Ordering dose and speed limit of a moving thermal zone

Problem

I move a hot zone at constant speed v = 10 µm/s along a thin film of polystyrene-block-poly(methyl methacrylate), PS-b-PMMA. With x the distance from the centre of the zone, counted positive in the direction of motion, the temperature is

T(x) = Tₚ − a x²/2 for |x| ≤ L.  (1)

The peak is at 220 °C, so Tₚ = 493.15 K, and the curvature is a = 20 K/mm². The zone ends at x = ±L, where the temperature has fallen to 60 °C, so the edge temperature is Tₑ = 333.15 K. Every temperature in a formula is absolute.

I describe the film by a model with a single relaxation process. The unordered fraction f of a film element equals 1 when the element enters the zone and then decays as

df/dt = −f/τ(T), with 1/τ(T) = exp(−Eₐ/RT)/τ₀.  (2)

Here R = 8.314 J/(mol K) is the gas constant. I assume an activation energy Eₐ = 200 kJ/mol and a relaxation time τₚ = τ(Tₚ) = 25 s at the stated peak temperature; together they fix τ₀. Both are assumed parameters, so the numerical results below belong to this model film and are not measured properties of PS-b-PMMA.

I adopt three further premises. The profile (1) is stationary in the frame of the zone and does not change with the speed. Each element takes the local temperature T(x) through its whole thickness without delay. Equation (2) holds with constant Eₐ and τ₀ at every temperature used, with no dependence on the temperature gradient or on the earlier history.

The ordering dose of one pass is the dimensionless number D = ∫ dt/τ, taken from entry to exit. The target is an unordered fraction of at most f_req = 0.0001.

(a) Derive the dose for a sharp Arrhenius peak and evaluate it.

(b) Bound the error of that formula, and decide whether one pass meets the target.

(c) Find the highest speed at which one pass meets the target. Does a set of faster passes save scanning time?

(d) Keeping the given speed, find the curvature that meets the target at the given peak temperature, and the peak temperature that meets it at the given curvature.

(e) The peak temperature may differ from its setting by up to δ = 2 K in either direction, with a and Tₑ unchanged. Find settings that guarantee the target.

Solution

1. From time to position

Dividing (2) by f and integrating over the pass gives ln f = −∫ dt/τ. At the exit, therefore,

f = exp(−D).  (3)

The target is met when D is at least

D_req = ln(1/f_req) = 9.210.

An element at the fixed position X on the film has the zone coordinate x = X − vt. It enters at x = +L and leaves at x = −L, and dt = −dx/v. Reversing the limits removes the minus sign:

D = (1/v) ∫ dx/τ(T(x)), from x = −L to L.  (4)

The integral depends on the profile and on the kinetics but contains no v, so the dose is inversely proportional to the speed. Setting T(L) = Tₑ in (1) gives the half-length of the zone,

L = [2(Tₚ − Tₑ)/a]^(1/2) = [2 × 160 K / (20 K/mm²)]^(1/2) = 4 mm.

An element thus spends 2L/v = 800 s inside the zone.

2. The sharp-peak formula, part (a)

I measure the activation energy against the thermal energy at the peak:

β = Eₐ/(RTₚ) = (200 kJ/mol)/(4.100 kJ/mol) = 48.78.

Taking the peak rate out of (2) as a factor leaves

1/τ(T) = (1/τₚ) exp[−β(Tₚ/T − 1)].

To make the exponent quadratic, I introduce a variable s that has the sign of x and obeys s² = Tₚ/T − 1. With the length ℓ = (2Tₚ/a)^(1/2), the profile reads T = Tₚ(1 − x²/ℓ²), so s² = x²/(ℓ² − x²). Solving for x and differentiating, I get

x = ℓs/(1 + s²)^(1/2), dx = ℓ(1 + s²)^(−3/2) ds.

The edges lie at s = ±sₑ, where sₑ² = Tₚ/Tₑ − 1 = 0.480. Equation (4) becomes, with no approximation so far,

D = [ℓ/(vτₚ)] ∫ exp(−βs²)(1 + s²)^(−3/2) ds, from s = −sₑ to sₑ.  (5)

The weight exp(−βs²) falls to 1/e at |s| = β^(−1/2). I call the peak sharp when two conditions hold. The first is β ≫ 1, so that the factor (1 + s²)^(−3/2) stays near 1 across the width of the weight. The second is βsₑ² ≫ 1, so that the weight has decayed before the edges are reached. I then replace that factor by 1 and extend the limits to ±∞. The remaining Gaussian integral is (π/β)^(1/2), and ℓ²π/β = 2πRTₚ²/(Eₐa). The sharp-peak dose is therefore

D_G = [1/(vτₚ)] [2πRTₚ²/(Eₐa)]^(1/2).  (6)

To evaluate it I split it into a temperature, a length and a time. The temperature scale is

Θ = RTₚ²/Eₐ = Tₚ/β = 493.15 K / 48.78 = 10.11 K.

To first order in x²/ℓ², the exponent βs² equals βx²/ℓ² = x²/(2σ²). In this order the rate is a Gaussian in position with standard deviation

σ = (Θ/a)^(1/2) = [10.11 K / (20 K/mm²)]^(1/2) = 0.711 mm.

The square root in (6) is the effective length

w = (2π)^(1/2) σ = 1.782 mm = 1782 µm,

and the time taken to travel that length is

t_eff = w/v = 1782 µm / (10 µm/s) = 178.2 s.

Hence

D_G = t_eff/τₚ = 178.2 s / 25 s = 7.129.

The seconds cancel, as they must for a dose. According to (6), one pass orders the film as much as a uniform anneal at Tₚ lasting t_eff, which is 22.3 % of the time spent inside the zone.

3. Bounds on the error, part (b)

Dividing (5) by (6) defines the correction factor

q = D/D_G = (β/π)^(1/2) ∫ exp(−βs²)(1 + s²)^(−3/2) ds, from s = −sₑ to sₑ.  (7)

It depends on β and sₑ and contains neither v nor a.

For an upper bound I use (1 + s²)^(−3/2) ≤ 1. The integral that remains is an error function, so q ≤ erf(β^(1/2)sₑ), which is less than 1. The sharp-peak formula therefore overestimates the dose of this model.

For a lower bound I note that (1 + z)^(−3/2) has the positive second derivative (15/4)(1 + z)^(−7/2) for z ≥ 0. It is convex and lies above its tangent at z = 0. With z = s² this says

(1 + s²)^(−3/2) ≥ 1 − 3s²/2.

The first term on the right gives the same error function. Extending the integral of the subtracted term to ±∞ makes that term larger and so preserves the inequality. Over the whole axis, (β/π)^(1/2) ∫ s² exp(−βs²) ds = 1/(2β), and the subtracted term becomes 3/(4β). The two bounds together are

q_low = erf(β^(1/2)sₑ) − 3/(4β) ≤ q ≤ erf(β^(1/2)sₑ).  (8)

The relative shortfall 1 − q is thus at most erfc(β^(1/2)sₑ) + 3/(4β), where erfc = 1 − erf. Each of the two sharpness conditions controls one of these terms.

Here βsₑ² = 23.4, so the edge term is erfc(β^(1/2)sₑ) = 7.7 × 10⁻¹². The other term is much larger, 3/(4β) = 0.0154, and the lower bound is q_low = 0.9846. Numerical integration of (7) gives q = 0.9852, inside the bounds. The dose from the full integral is

D = qD_G = 0.9852 × 7.129 = 7.023.

By (3), the unordered fraction after one pass is f = 8.91 × 10⁻⁴, which is 8.9 times the permitted value. One pass at the given speed misses the target. The same verdict follows without numerical integration, because D < D_G < D_req.

Since the dose stands in an exponent, its error is amplified in f. The full dose is 1.5 % below D_G, while the full unordered fraction exceeds exp(−D_G) by the factor exp(D_G − D) = 1.11.

4. The speed limit, part (c)

With D = qw/(vτₚ), the condition D ≥ D_req becomes

v ≤ v_max = q v_G, where v_G = [1/(D_req τₚ)] [2πRTₚ²/(Eₐa)]^(1/2).  (9)

The sharp-peak value is

v_G = 1782 µm / (9.210 × 25 s) = 7.740 µm/s,

and the full integral lowers it to v_max = 7.625 µm/s. Because q < 1, a pass at v_G itself falls short of the required dose. A speed in closed form that does guarantee the target follows from the lower bound in (8): q_low v_G = 7.621 µm/s.

For repeated passes I take f to be unchanged between one exit and the next entry. The factors exp(−D) then multiply and the doses add. A set of n passes, each at speed vₙ, delivers nqw/(vₙτₚ) and meets the target when vₙ ≤ n v_max. The total scanning time per unit length of film is n/vₙ, and it obeys

n/vₙ ≥ 1/v_max = 131 s/mm.

This bound is independent of n, so dividing the dose among faster passes saves no scanning time. At the given speed two passes suffice, since their dose is 2D = 14.0, above D_req.

5. Keeping the given speed, part (d)

I first vary the curvature at fixed Tₚ and Tₑ. The factor q stays the same, so the full dose is proportional to a^(−1/2). The target is met for curvatures up to

a_max = a(D/D_req)² = 20 K/mm² × (7.023/9.210)² = 11.6 K/mm².

At this curvature the half-length of the zone has grown from 4 mm to 5.25 mm.

Next I move the peak to a new temperature T′ at fixed a, Tₑ, Eₐ and τ₀. Raising the peak raises the temperature at every x and lengthens the zone, so the full dose (4) increases monotonically with T′. In (6) the square root is proportional to the peak temperature, and the peak rate carries the Arrhenius factor. Writing β′ = Eₐ/(RT′), and keeping β and D_G for the values at the original peak, I have

D_G(T′) = D_G (β/β′) exp(β − β′).  (10)

Setting this equal to D_req gives

β′ exp(β′) = β exp(β) D_G/D_req.

The left side increases monotonically for positive β′, so there is one positive solution. In terms of the principal branch of the Lambert function, defined by W(y) exp[W(y)] = y, it is

β′ = W[β exp(β) D_G/D_req] = 48.53.

The corresponding peak temperature is T₁ = Eₐ/(Rβ′) = 495.70 K, or 222.55 °C. The full dose at T₁ is below D_G(T₁) = D_req, so the required peak lies above T₁.

To bound it from the other side, I apply (8) at the new peak, where sₑ² = T′/Tₑ − 1. The full dose is at least

D_low(T′) = D_G(T′) [erf((β′(T′/Tₑ − 1))^(1/2)) − 3/(4β′)].  (11)

Solving D_low(T′) = D_req numerically gives T₂ = 495.86 K, or 222.71 °C, and at this peak the target is met. The lowest sufficient peak temperature therefore lies between T₁ and T₂, an interval of 0.16 K. Raising the peak by 2.71 K is enough to keep the speed of 10 µm/s.

6. Allowing for the peak tolerance, part (e)

From (10), ln D_G(T′) equals ln T′ − Eₐ/(RT′) plus a constant. Its slope at the original peak is

d ln D_G/dT′ = 1/Tₚ + Eₐ/(RTₚ²) = (1 + β)/Tₚ = 0.101 K⁻¹.

The term β/Tₚ comes from the peak rate and the term 1/Tₚ from the effective length. By (9), the sharp-peak speed limit has the same logarithmic slope.

Because the full dose increases with the peak temperature, the worst case within the tolerance is the cold one, T′ = Tₚ − δ = 491.15 K. At that peak and the given speed, (10) gives D_G(T′) = 5.821 and (11) gives D_low(T′) = 5.732. The dose scales as 1/v, so the target is guaranteed across the whole tolerance band at speeds up to

v_safe = v D_low(Tₚ − δ)/D_req = 10 µm/s × 5.732/9.210 = 6.223 µm/s.

This is 18 % below the limit v_max found for a peak with no tolerance. To keep the given speed instead, I set the peak to T₂ + δ, so that the cold end of the band is T₂.

A nearly exponential rise, doubling about every 6.9 K, marks both curves of the guaranteed speed v D_low(T′)/D_req, which I plot against the peak setting at fixed a, Tₑ, Eₐ and τ₀. The upper curve takes T′ equal to the setting, while the lower one takes it δ = 2 K colder, so every point on or below the lower curve meets the target throughout the tolerance band. That curve passes through v_safe at 220 °C and reaches the given speed of 10 µm/s at 224.71 °C.

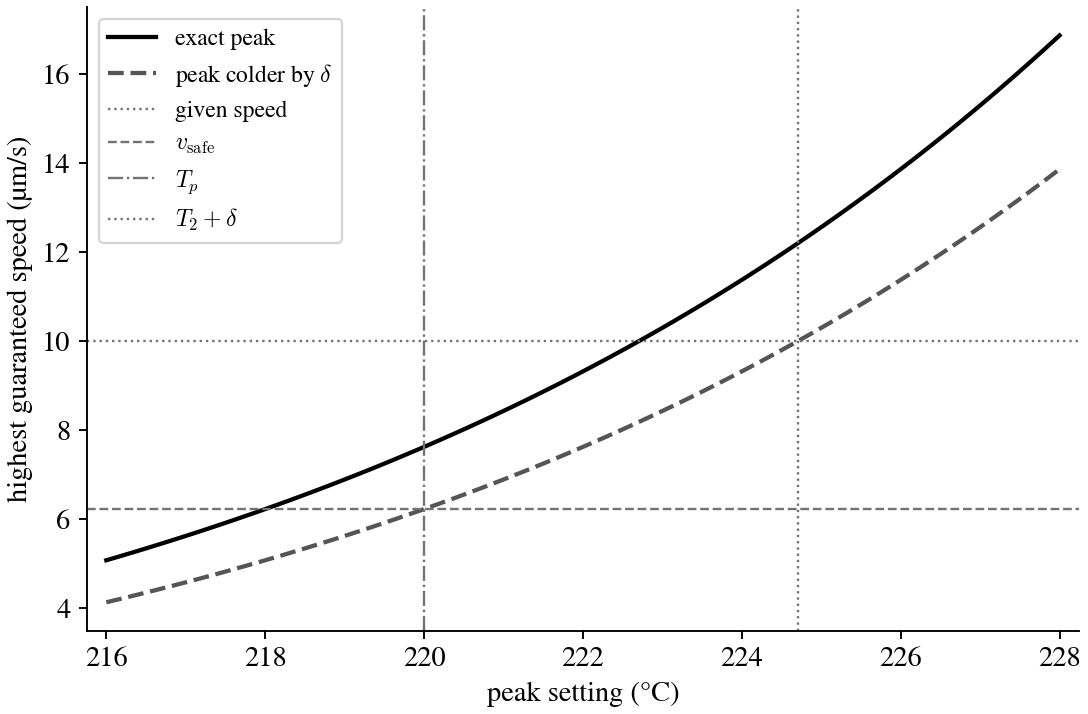

Under premises (1) and (2) and the assumed kinetics, the model film therefore reaches f ≤ 0.0001 in one pass, throughout the tolerance band, with either of two settings: a peak of 220 °C at 6.223 µm/s, or a peak of 224.71 °C at 10 µm/s.